\section{Depletion term in the threshold of a fully depleted cylindrical wire}

\subsection{Premises and conventions}

A long semiconductor wire of radius $R$ and permittivity $\varepsilon_s$ carries a uniform density $N$ of completely ionised donors. An insulator of thickness $t$ and permittivity $\varepsilon_{ox}$ surrounds it, and a coaxial gate surrounds the insulator. The potential depends on the distance $r$ from the axis alone. Neither the insulator nor its two interfaces hold any charge.

The elementary charge $q$ is positive. The potential $\psi$ in the wire is zero where the wire material is neutral, with the source contact as reference. The flat-band voltage $V_{FB}$ is the gate voltage at which $\psi=0$ throughout the wire and the insulator is free of field. Let $V_{ox}$ be the fall in electrostatic potential from the wire surface outward to the gate, without the constant contact potential contained in $V_{FB}$. The gate voltage is then
\begin{equation}
V_G=V_{FB}+\psi(R)-V_{ox}.
\label{eq:gate}
\end{equation}

The insulator capacitance $C_{ox}$ is counted per unit area of the wire surface. If the wire holds a charge $Q$ per unit of this area, Gauss's law gives the radial displacement $D(r)=QR/r$ in the insulator. Integration from $R$ to $R+t$ yields
\begin{equation}
V_{ox}=\int_R^{R+t}\frac{QR}{\varepsilon_{ox}r}\,dr=\frac{Q}{C_{ox}},
\qquad
C_{ox}=\frac{\varepsilon_{ox}}{R\ln(1+t/R)}.
\label{eq:cox}
\end{equation}

Electrons follow Boltzmann statistics, $n=N\exp(q\psi/k_BT)$, and holes are left out. Threshold is the gate voltage at which the electron density on the axis equals a fixed fraction $f<1$ of the donor density. This fixes the axis potential at threshold:
\begin{equation}
\psi(0)=\psi_T=\frac{k_BT}{q}\ln f<0.
\label{eq:criterion}
\end{equation}
With $\Delta=\psi(0)-\psi(R)$ for the drop from centre to surface, equation (\ref{eq:gate}) becomes
\begin{equation}
V_T=V_{FB}+\psi_T-V_{dep},
\qquad
V_{dep}=\Delta+V_{ox}.
\label{eq:vt}
\end{equation}
The quantity $V_{dep}$ is the depletion term. Full depletion means here that the electron charge is left out of Poisson's equation, so that the charge density is $qN$ everywhere in the wire. The effect of the omitted electrons is bounded further below.

\subsection{A wrong attempt}

\textbf{The derivation in this subsection contains an error, and its final result is wrong.} Quantities that carry the error have the superscript $\times$.

Poisson's equation in the fully depleted wire reads
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=-\frac{qN}{\varepsilon_s}.
\label{eq:poisson}
\end{equation}
The solution that is finite on the axis is
\begin{equation}
\psi(r)=\psi_T-\frac{qNr^2}{4\varepsilon_s},
\label{eq:parabola}
\end{equation}
and the drop from centre to surface follows as
\begin{equation}
\Delta=\frac{qNR^2}{4\varepsilon_s}.
\label{eq:delta}
\end{equation}

The insulator drop requires the charge per surface area. A radius drawn from the axis to the surface has length $R$ and crosses material of charge density $qN$. The charge behind each unit of surface is therefore taken to be
\begin{equation}
Q^{\times}=\int_0^R qN\,dr=qNR.
\label{eq:slip}
\end{equation}
Division by $C_{ox}$ gives the insulator drop $qNR/C_{ox}$, and the depletion term comes out as
\begin{equation}
V_{dep}^{\times}=\frac{qNR^2}{4\varepsilon_s}+\frac{qNR}{C_{ox}}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

Two simple checks let equation (\ref{eq:wrong}) pass. Both of its terms have the dimension of a voltage. Both also vanish as $R\to0$ at fixed $N$ and $t$, because the second equals $qNR^2\ln(1+t/R)/\varepsilon_{ox}$ and the logarithm grows more slowly than $R^2$ falls. A factor of two passes through either check unseen.

The displacement at the wire surface does expose the error. On the semiconductor side, equation (\ref{eq:parabola}) gives
\begin{equation}
D(R^-)=-\varepsilon_s\left.\frac{d\psi}{dr}\right|_{R}=\frac{qNR}{2}.
\label{eq:inside}
\end{equation}
On the insulator side, the attempt uses $D(R^+)=Q^{\times}=qNR$. The normal displacement would then jump by
\begin{equation}
D(R^+)-D(R^-)=\frac{qNR}{2},
\label{eq:jump}
\end{equation}
which requires a positive sheet charge of that density at the interface. The premises exclude such a charge, so the two halves of the attempt contradict each other.

The total charge shows the same contradiction. A unit length of wire has the surface area $2\pi R$, so $Q^{\times}$ implies a charge $2\pi qNR^2$ per unit length. The donors in the cross-section $\pi R^2$ supply $\pi qNR^2$. The attempt has thus doubled the total donor charge.

\subsection{The faulty line}

The fault lies in equation (\ref{eq:slip}). Its integral counts the charge in a straight column of constant cross-section that stands on the surface and reaches the axis. In a cylinder, the material behind a patch of surface is a wedge whose width shrinks in proportion to $r$. A patch of area $R\,d\theta\,dz$ has behind it the volume
\begin{equation}
\int_0^R r\,dr\,d\theta\,dz=\frac{R}{2}\,\bigl(R\,d\theta\,dz\bigr),
\label{eq:wedge}
\end{equation}
which is half the volume of the column. The missing factor in the integrand of equation (\ref{eq:slip}) is $r/R$.

The value $qNR$ belongs to another geometry. Consider a flat sheet of thickness $2R$ with equal gates on its two broad faces and no field through its edges. By symmetry each face receives the flux of half the thickness, hence a charge $qNR$ per unit area. Both cases are contained in
\begin{equation}
Q=qN\,\frac{A}{P},
\label{eq:ap}
\end{equation}
where $A$ is the cross-sectional area, $P$ is the gated perimeter, and $Q$ is the average over that perimeter. For a sheet of width $W$, $A/P=2RW/(2W)=R$. For the wire, $A/P=\pi R^2/(2\pi R)=R/2$. The slip puts the charge of the sheet on the surface of the wire.

\subsection{Mended derivation}

Equations (\ref{eq:poisson}) to (\ref{eq:delta}) stand. With the factor $r/R$ restored, the charge per surface area is
\begin{equation}
Q=\int_0^R qN\,\frac{r}{R}\,dr=\frac{qNR}{2}.
\label{eq:right}
\end{equation}
This agrees with the displacement in equation (\ref{eq:inside}), so the displacement is now continuous at the surface. Equation (\ref{eq:cox}) gives the insulator drop
\begin{equation}
V_{ox}=\frac{qNR}{2C_{ox}}=\frac{qNR^2}{2\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right),
\label{eq:vox}
\end{equation}
and the depletion term is
\begin{equation}
V_{dep}=\frac{qNR^2}{4\varepsilon_s}+\frac{qNR}{2C_{ox}}.
\label{eq:vdep}
\end{equation}
According to equation (\ref{eq:vt}), donors lower the threshold by this amount relative to $V_{FB}+\psi_T$.

A second route reaches the same result without the quantity $Q$. Divide the wire into thin cylindrical shells. The shell between $r'$ and $r'+dr'$ carries the charge $2\pi qNr'\,dr'$ per unit length. It produces no field inside itself, and outside itself it produces the displacement $qNr'\,dr'/r$. Its contribution to the potential difference between axis and gate is therefore
\begin{equation}
dV=qNr'\left[\frac{1}{\varepsilon_s}\ln\frac{R}{r'}+\frac{1}{\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right)\right]dr'.
\label{eq:shell}
\end{equation}
Since Poisson's equation is linear, the contributions add. The two integrals needed are
\begin{equation}
\int_0^R r'\ln\frac{R}{r'}\,dr'=\frac{R^2}{4},
\qquad
\int_0^R r'\,dr'=\frac{R^2}{2}.
\label{eq:ints}
\end{equation}
Their sum with the prefactors of equation (\ref{eq:shell}) is equation (\ref{eq:vdep}).

\subsection{Bound on the effect of the omitted electrons}

With electrons included, the charge density is $\rho=qN[1-\exp(q\psi/k_BT)]$. At threshold the axis potential $\psi_T$ is negative, so $\rho$ is positive there. A positive enclosed charge gives an outward field, and $\psi$ falls with increasing $r$. It thus stays at or below $\psi_T$, and the electron density stays at or below $fN$. Throughout the wire,
\begin{equation}
(1-f)\,qN\le\rho\le qN.
\label{eq:rho}
\end{equation}
Gauss's law carries these limits over to the displacement at every radius. Integration of the field from the axis to the gate carries them over to the depletion term. The value with electrons included therefore lies between $(1-f)V_{dep}$ and $V_{dep}$, where $V_{dep}$ is given by equation (\ref{eq:vdep}).

\subsection{Size of the error in a germanium wire}

The wire is germanium with a radius of 10 nm and a donor density of 10¹⁸ cm$^{-3}$, at 300 K. Its static relative permittivity is 16.2 (compiled value at 300 K, Ioffe Institute). The insulator is a model layer with an assumed relative permittivity of 10 and an assumed thickness of 2 nm. Results that contain the insulator drop belong to this model.

Equation (\ref{eq:cox}) gives $C_{ox}=$ 0.0486 F/m$^2$. The donors supply 0.314 elementary charges per nanometre of wire length. The wrong attempt places the same number again at the interface, where there is none. The resulting voltages are as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Mended (mV) & Wrong (mV)\\
\hline
Centre-to-surface drop & 27.9 & 27.9\\
Insulator drop & 16.5 & 33.0\\
Depletion term & 44.4 & 60.9\\
\hline
\end{tabular}
\end{center}

The difference between the two depletion terms is
\begin{equation}
V_{dep}^{\times}-V_{dep}=\frac{qNR}{2C_{ox}}=V_{ox}.
\label{eq:error}
\end{equation}
The slip therefore overstates the depletion term by 16.5 mV, or 37.1 \% of its correct value. Because this term enters equation (\ref{eq:vt}) with a minus sign, the predicted threshold is too low by the same voltage.

For the threshold criterion, take $f=$ 0.01. The axis potential at threshold is then −119 mV. By the bound derived above, the omitted electrons reduce the depletion term by at most 0.444 mV. This is less than the error caused by the slip, so the omission of the electrons cannot account for the discrepancy.

The slip also distorts a doping density inferred from a threshold. Both forms of the depletion term are proportional to $N$ at fixed geometry. If a depletion term that obeys equation (\ref{eq:vdep}) is interpreted with equation (\ref{eq:wrong}), the inferred density is
\begin{equation}
N^{\times}=N\,\frac{V_{dep}}{V_{dep}^{\times}}.
\label{eq:inferred}
\end{equation}
For the present wire this ratio is 0.729.

\subsection{Dependence on the radius}

The ratio of the insulator drop to the drop inside the wire is
\begin{equation}
s=\frac{V_{ox}}{\Delta}=\frac{2\varepsilon_s}{\varepsilon_{ox}}\ln\left(1+\frac{t}{R}\right),
\label{eq:s}
\end{equation}
and the relative error of the wrong depletion term is
\begin{equation}
\eta=\frac{V_{dep}^{\times}-V_{dep}}{V_{dep}}=\frac{s}{1+s}.
\label{eq:eta}
\end{equation}
At fixed $t$, the ratio $s$ increases without bound as $R\to0$, and $\eta$ tends to one. The error in volts vanishes in this limit together with $V_{ox}$, while the wrong depletion term approaches twice the correct one. The relative error thus grows as the wire is made thinner.

The two drops are equal when $s=1$, which occurs at the radius
\begin{equation}
R_*=\frac{t}{\exp[\varepsilon_{ox}/(2\varepsilon_s)]-1}.
\label{eq:rstar}
\end{equation}
With the parameters above, $R_*$ is 5.53 nm. In thinner wires the insulator drop is the larger part of the depletion term, and the slip then inflates the term by more than half.

Which of the two drops dominates the depletion term at a given radius? The figure shows $\Delta$ and the mended $V_{ox}$ against $R$ on logarithmic axes, with the donor density fixed at 10¹⁸ cm$^{-3}$, the insulator thickness at 2 nm, and the relative permittivities at 16.2 for the wire and 10 for the insulator. Both drops grow with the radius, but $\Delta$ grows faster: it starts below $V_{ox}$, crosses it at $R_*$ and is the larger part in thicker wires.

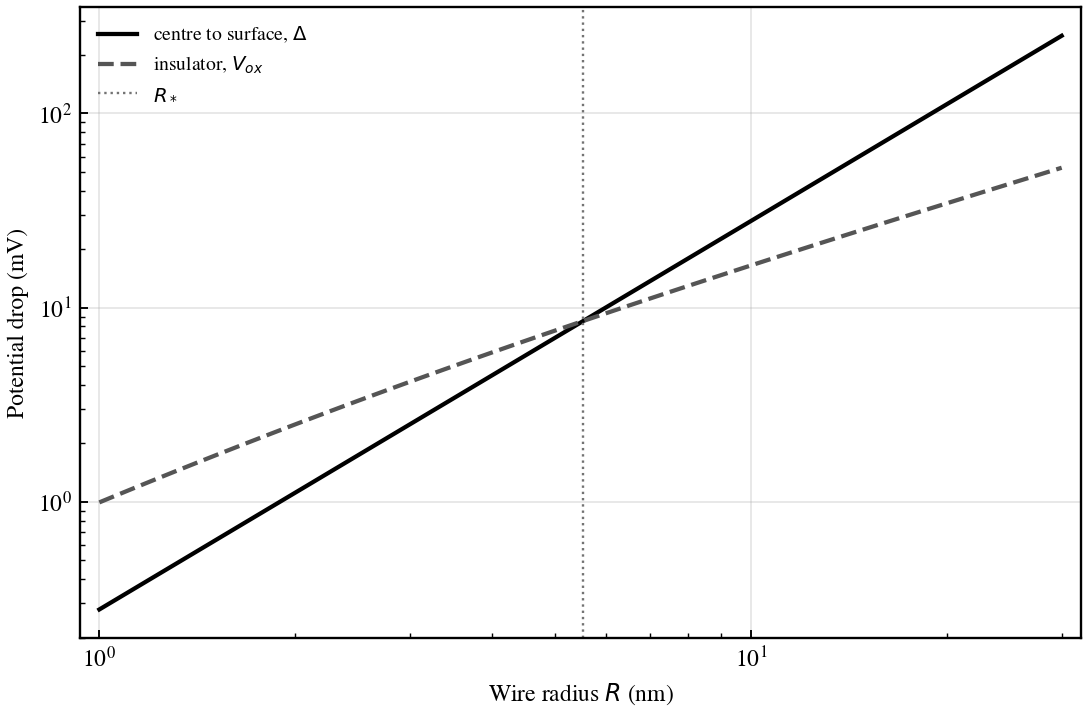

A variation of the radius from wire to wire shifts the threshold through the slope of equation (\ref{eq:vdep}). At fixed $N$, $t$, $V_{FB}$ and $\psi_T$,
\begin{equation}
-\frac{dV_T}{dR}=\frac{qNR}{2\varepsilon_s}+\frac{qN}{2\varepsilon_{ox}}\left[2R\ln\left(1+\frac{t}{R}\right)-\frac{Rt}{R+t}\right].
\label{eq:slope}
\end{equation}
The last term in the bracket arises because the logarithm in equation (\ref{eq:vox}) depends on $R$. For the wire considered here, the threshold falls by 7.38 mV per nanometre of added radius. The slip doubles the second part of equation (\ref{eq:slope}) and gives 9.17 mV per nanometre instead. It therefore misstates the sensitivity to the radius as well as the threshold itself.